\section*{Problem 1. Series and polynomial}

\emph{Write the $6j$ symbol as a hypergeometric series and extract the polynomial that describes two coupled spins.}

\textbf{Solution.} Angular momenta are in units of $\hbar$, phases are those of Condon and Shortley, and $(p)_n=p(p+1)\cdots(p+n-1)$. The triads $(j_1j_2j_3)$, $(j_1j_5j_6)$, $(j_4j_2j_6)$, $(j_4j_5j_3)$ obey the triangle rule and have integer sums $\alpha_1,\dots,\alpha_4$. The sums $j_1+j_2+j_4+j_5$, $j_2+j_3+j_5+j_6$, $j_1+j_3+j_4+j_6$, in ascending order, are $\beta_1,\beta_2,\beta_3$. Racah's formula is
\begin{equation}\label{racah}
\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\end{Bmatrix}
=\mathcal D\sum_z\frac{(-1)^z(z+1)!}{\prod_i(z-\alpha_i)!\,\prod_l(\beta_l-z)!},
\end{equation}
where no factorial has a negative argument and $\mathcal D$ is the product over the four triads of
\begin{equation}
\Delta(abc)=\sqrt{\frac{(a+b-c)!\,(a-b+c)!\,(b+c-a)!}{(a+b+c+1)!}}.
\end{equation}
Put $z=\beta_1-n$ and use $(p-n)!=(-1)^np!/(-p)_n$ and $(p+n)!=p!\,(p+1)_n$. The six factors $(-1)^n$ cancel, and the symbol becomes
\begin{equation}\label{series}
\frac{(-1)^{\beta_1}\mathcal D\,(\beta_1+1)!}{\prod_i(\beta_1-\alpha_i)!\,(\beta_2-\beta_1)!\,(\beta_3-\beta_1)!}\;
{}_4F_3\!\left(\begin{matrix}\alpha_1-\beta_1,\ \alpha_2-\beta_1,\ \alpha_3-\beta_1,\ \alpha_4-\beta_1\\ -\beta_1-1,\ \beta_2-\beta_1+1,\ \beta_3-\beta_1+1\end{matrix};1\right).
\end{equation}
The series terminates at $n=\min_i(\beta_1-\alpha_i)$, before a denominator vanishes. Since $\sum\alpha_i=\sum\beta_l$, the sum of the lower parameters exceeds that of the upper ones by 1: the series is balanced (Saalsch\"utzian).

Now take $a\ge b$, $a-b\le x\le a+b$ and integer $0\le k\le2b$. For $x+k\le a+b$, Eq.~\eqref{series} reads
\begin{equation}\label{special}
\begin{Bmatrix}a&b&x\\ b&a&k\end{Bmatrix}
=(-1)^{a+b+x}\frac{\Delta(aak)\Delta(bbk)}{k!^2}\,(E)_k(F)_k\;
{}_4F_3\!\left(\begin{matrix}-k,A,-k,C\\ 1,E,F\end{matrix};1\right),
\end{equation}
with $A=a-b-x$, $C=b-a-x$, $E=-a-b-x-k-1$ and $F=a+b-x-k+1$. Multiplied by $(E)_k(F)_k$, each term is a polynomial in $x$ that vanishes where \eqref{racah} excludes it, so this form extends to $x+k>a+b$. Whipple's transformation of a terminating balanced series,
\begin{equation}
{}_4F_3\!\left(\begin{matrix}-k,A,B,C\\ D,E,F\end{matrix};1\right)
=\frac{(E-A)_k(F-A)_k}{(E)_k(F)_k}\;
{}_4F_3\!\left(\begin{matrix}-k,A,D-B,D-C\\ D,1+A-E-k,1+A-F-k\end{matrix};1\right),
\end{equation}
with $B=-k$ and $D=1$ turns \eqref{special} into
\begin{equation}\label{poly}
\begin{aligned}
\begin{Bmatrix}a&b&x\\ b&a&k\end{Bmatrix}&=(-1)^{a+b+x+k}c_kR_k(x),\\
R_k(x)&={}_4F_3\!\left(\begin{matrix}-k,\ k+1,\ a-b-x,\ a-b+x+1\\ 1,\ 2a+2,\ -2b\end{matrix};1\right),\\
c_k&=\frac{(2b)!}{(2a+1)!}\sqrt{\frac{(2a-k)!\,(2a+k+1)!}{(2b-k)!\,(2b+k+1)!}}.
\end{aligned}
\end{equation}
Because $(p-x)(p+x+1)=p(p+1)-X$ with $X=x(x+1)$, the Racah polynomial $R_k$ has degree $k$ in $X$. Unitarity of recoupling gives its orthogonality with weight $2x+1$:
\begin{equation}\label{orth}
\sum_{x=a-b}^{a+b}(2x+1)R_k(x)R_l(x)=\frac{\delta_{kl}}{(2k+1)c_k^2}.
\end{equation}

\section*{Problem 2. Limits of the polynomial}

\emph{Find the scaling variables, leading corrections and crossovers.}

\textbf{(a) One large spin.} Put $x=a+\mu$ and let $a\to\infty$ at fixed $b,k,\mu$. Term $n$ of \eqref{poly} depends on $a$ through
\begin{equation}
\frac{(2a-b+\mu+1)_n}{(2a+2)_n}=1-\frac{n(b+1-\mu)}{2a}+O(a^{-2}).
\end{equation}
Hence $R_k$ tends to the Hahn polynomial ${}_3F_2(-k,k+1,-b-\mu;1,-2b;1)$. As $n\le k$ and $\mu\ge-b$, the relative correction to each term is small for $2a\gg k(2b+1)$.

\textbf{(b) Equal spins, small $k$ or $x$.} From here on $a=b=s$. Define $N=2s+1$, $M=4s(s+1)$ and $K=k(k+1)$. Then $c_k=1/N$ and
\begin{equation}\label{equal}
R_k(x)=\sum_{n=0}^{\min(k,x)}\frac{(-1)^n}{n!^2}\prod_{m=1}^n
\frac{[K-m(m-1)]\,[X-m(m-1)]}{M-(m^2-1)}.
\end{equation}
This is symmetric in $k$ and $x$. It begins as
\begin{equation}
R_k=1-w+\frac{K(K-2)X(X-2)}{4M(M-3)}-\cdots,\qquad w=\frac{KX}{M},
\end{equation}
so $w$ measures the departure from the singlet value 1.

\textbf{(c) Large $s$ at fixed $k$ and $u=X/M$.} Expand the product with $\sum_{m=1}^n m(m-1)=(n^3-n)/3$ and $\sum_{m=1}^n(m^2-1)=n(n-1)(2n+5)/6$. Writing the Legendre polynomial as $P_k(1-2u)=\sum_np_nu^n$, with $p_n=(-k)_n(k+1)_n/n!^2$, gives
\begin{equation}
R_k=P_k(1-2u)+\frac1{6M}\sum_{n=2}^kp_n\,n(n-1)u^{n-1}\bigl[(2n+5)u-2(n+1)\bigr]+O(M^{-2}).
\end{equation}
The correction is of order $s^{-2}$. For the lowest ranks, \eqref{equal} gives without expansion
\begin{equation}\label{low}
R_1=1-2u,\qquad R_2=P_2(1-2u)+\frac{6u(3u-2)}{M-3}.
\end{equation}

\textbf{(d) Large $k$ and $x$ at fixed $w$.} Now $1/M=w/(KX)$ is of second order. With $\eta=1/K+1/X$, term $n$ is $(-w)^n[1-\eta(n^3-n)/3]/n!^2$ to first order. The leading sum is the Bessel function $\mathrm J_0(2\sqrt w)$, and each factor $n$ acts on it as $w\,d/dw$, so
\begin{equation}
R_k=\mathrm J_0(2\sqrt w)-\frac\eta3\Bigl[(1+w)\sqrt w\,\mathrm J_1(2\sqrt w)-w\,\mathrm J_0(2\sqrt w)\Bigr]+O(\eta^2).
\end{equation}
The first zero marks the crossover to oscillation. Linearising about the first zero $w_0=1.45$ of $\mathrm J_0(2\sqrt w)$ places it at
\begin{equation}\label{zero}
w\simeq w_0\bigl[1-\eta(1+w_0)/3\bigr].
\end{equation}

\textbf{(e) Largest $x$.} At $x=2s$ one upper parameter cancels one lower parameter, and the Pfaff--Saalsch\"utz theorem sums the remaining ${}_3F_2$:
\begin{equation}\label{top}
R_k(2s)=(-1)^k\prod_{m=1}^k\frac{N-m}{N+m},\qquad
\ln|R_k(2s)|=-\frac KN-\frac{K^2}{6N^3}-\cdots.
\end{equation}
The expansion follows from $\ln[(N-m)/(N+m)]=-2\,\mathrm{artanh}(m/N)$, whose terms are all negative. The magnitude thus crosses over from near 1 to exponentially small at $K\approx N$. By symmetry, the largest rank $k=2s$ has its crossover at $X\approx N$.

\section*{Problem 3. Biquadratic exchange}

\emph{Find the regimes of $H=Jt-Qt^2$, where $t=\mathbf S_1\cdot\mathbf S_2$, $J>0$, $Q\ge0$ and $s>1$.}

\textbf{Solution.} The polynomials are dimensionless, while $J$, $Q$ and $k_BT$ are energies. Dimensionless thermal averages therefore depend on $s$, $\epsilon=Q/J$ and $k_BT/J$. For total spin $x$ one has $t=X/2-M/4$, and \eqref{low} gives $t=-MR_1/4$ and $t^2=M^2/48-t/2+M(M-3)R_2/24$. Thus
\begin{equation}\label{ham}
H=-\frac{QM^2}{48}-h_1R_1-h_2R_2,\qquad
h_1=\frac{M(2J+Q)}8,\quad h_2=\frac{QM(M-3)}{24}.
\end{equation}
The energy above the singlet is
\begin{equation}\label{gap}
G_x=\frac{JX}2\left[1+\frac{\epsilon(M-X)}2\right]
=\frac{QX(M-X)}4\left[1+\frac2{\epsilon(M-X)}\right].
\end{equation}
The first form displays the small-$\epsilon$ limit and its correction, the second the large-$\epsilon$ limit and its correction. Since $X\le2s(2s+1)<M$, the singlet is the ground state. Level $x$ crosses over at $\epsilon=2/(M-X)$, the triplet first, at $\epsilon_1=2/(M-2)$.

The intervals are
\begin{equation}
G_x-G_{x-1}=xJ\bigl[1+\epsilon(M/2-x^2)\bigr].
\end{equation}
The top interval is the first to change sign, at $\epsilon_2=1/[2s(s-1)]$. Both thresholds scale as $s^{-2}$ for large $s$.

\section*{Problem 4. A manganese pair}

\emph{Model a Mn$^{2+}$ pair in MgO by the assumed values $s=2.5$, $J=1$~meV and $Q=0.05$~meV. Find its levels and temperature regimes.}

\textbf{Levels.} All numbers below belong to this model. With $N=6$ and $M=35$, Eqs.~\eqref{low} and \eqref{gap} give
\begin{equation}
\begin{array}{c|ccccc}
x&1&2&3&4&5\\ \hline
R_2&0.657&0.100&-0.414&-0.500&0.357\\
P_2(1-2u)&0.677&0.148&-0.352&-0.469&0.265\\
G_x/\mathrm{meV}&1.825&5.175&9.450&13.750&16.875
\end{array}
\end{equation}
The first zero of $R_2$ lies at $w=1.18$; Eq.~\eqref{zero}, with $X=w_0M/K$ in $\eta$, estimates $1.11$. Rank 2 sits at the crossover $K=N$, where the two terms of \eqref{top} give $R_2(5)\simeq0.358$.

The ratio $\epsilon=0.050$ lies below both $\epsilon_1=0.0606$ and $\epsilon_2=0.133$, so the levels rise with $x$. The biquadratic term enlarges the triplet gap by the factor $1.825$, and $h_2/h_1=0.260$.

\textbf{High temperature.} Consider the canonical average $\langle X\rangle$ of the squared total spin, which equals $(M/2)(1-\langle R_1\rangle)$. At infinite temperature the weights are $(2x+1)/N^2$, so \eqref{orth} gives $\langle R_kR_l\rangle=\delta_{kl}/(2k+1)$. Expanding the Boltzmann factor of \eqref{ham}, the $h_2$ term drops out at first order:
\begin{equation}\label{hot}
\langle X\rangle=\frac M2\left[1-\frac{T_h}T+O(T^{-2})\right],\qquad
T_h=\frac{h_1}{3k_B}=34.7\ \mathrm K.
\end{equation}
The correction equals the leading term at the crossover scale $T_h$. At 300 K, Eq.~\eqref{hot} gives $15.48$ and the sum over all six levels gives $15.40$.

\textbf{Low temperature.} For $s=5/2$ and $x\ge2$, both $X>4$ and $X(M-X)>4(M-2)$ hold, so $G_x>2G_1$. With $q=e^{-G_1/k_BT}$, these levels contribute $o(q^2)$, and
\begin{equation}\label{cold}
\langle X\rangle=\frac{6q}{1+3q}+o(q^2)=6q\,[1-3q+o(q)].
\end{equation}
At 4 K, Eq.~\eqref{cold} gives $0.02966$ and the full sum gives $0.02968$. The activated regime ends where triplet and singlet are equally populated, $3q=1$, at
\begin{equation}
T_l=\frac{G_1}{k_B\ln3}=19.3\ \mathrm K.
\end{equation}

Equations~\eqref{hot} and \eqref{cold} approximate $\langle X\rangle$ from opposite ends of the temperature range, and the figure compares them with the sum over all six levels for $s=2.5$, $J=1$~meV and $Q=0.05$~meV. The singlet--triplet form $6q/(1+3q)$ follows the activated onset but already lies below the full sum at $T_l=19.3$~K, because it omits the levels $x\ge2$. The high-temperature form, drawn as zero below $T_h=34.7$~K where it would be negative, joins the full sum for $T\gg T_h$ as both approach $M/2=17.5$.

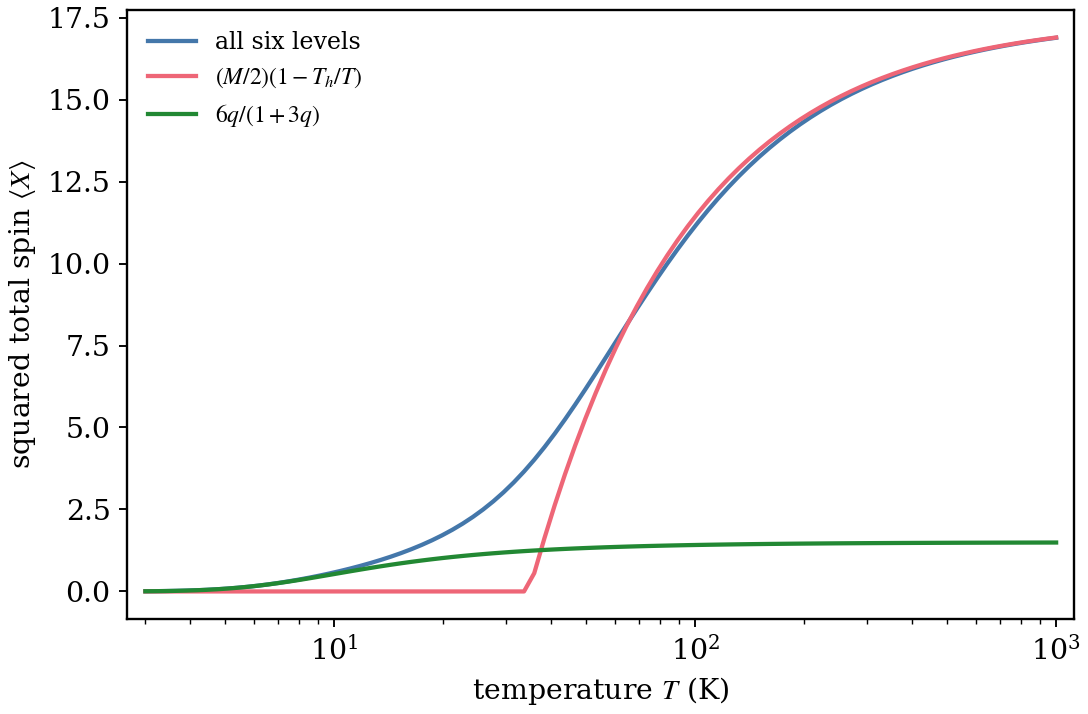

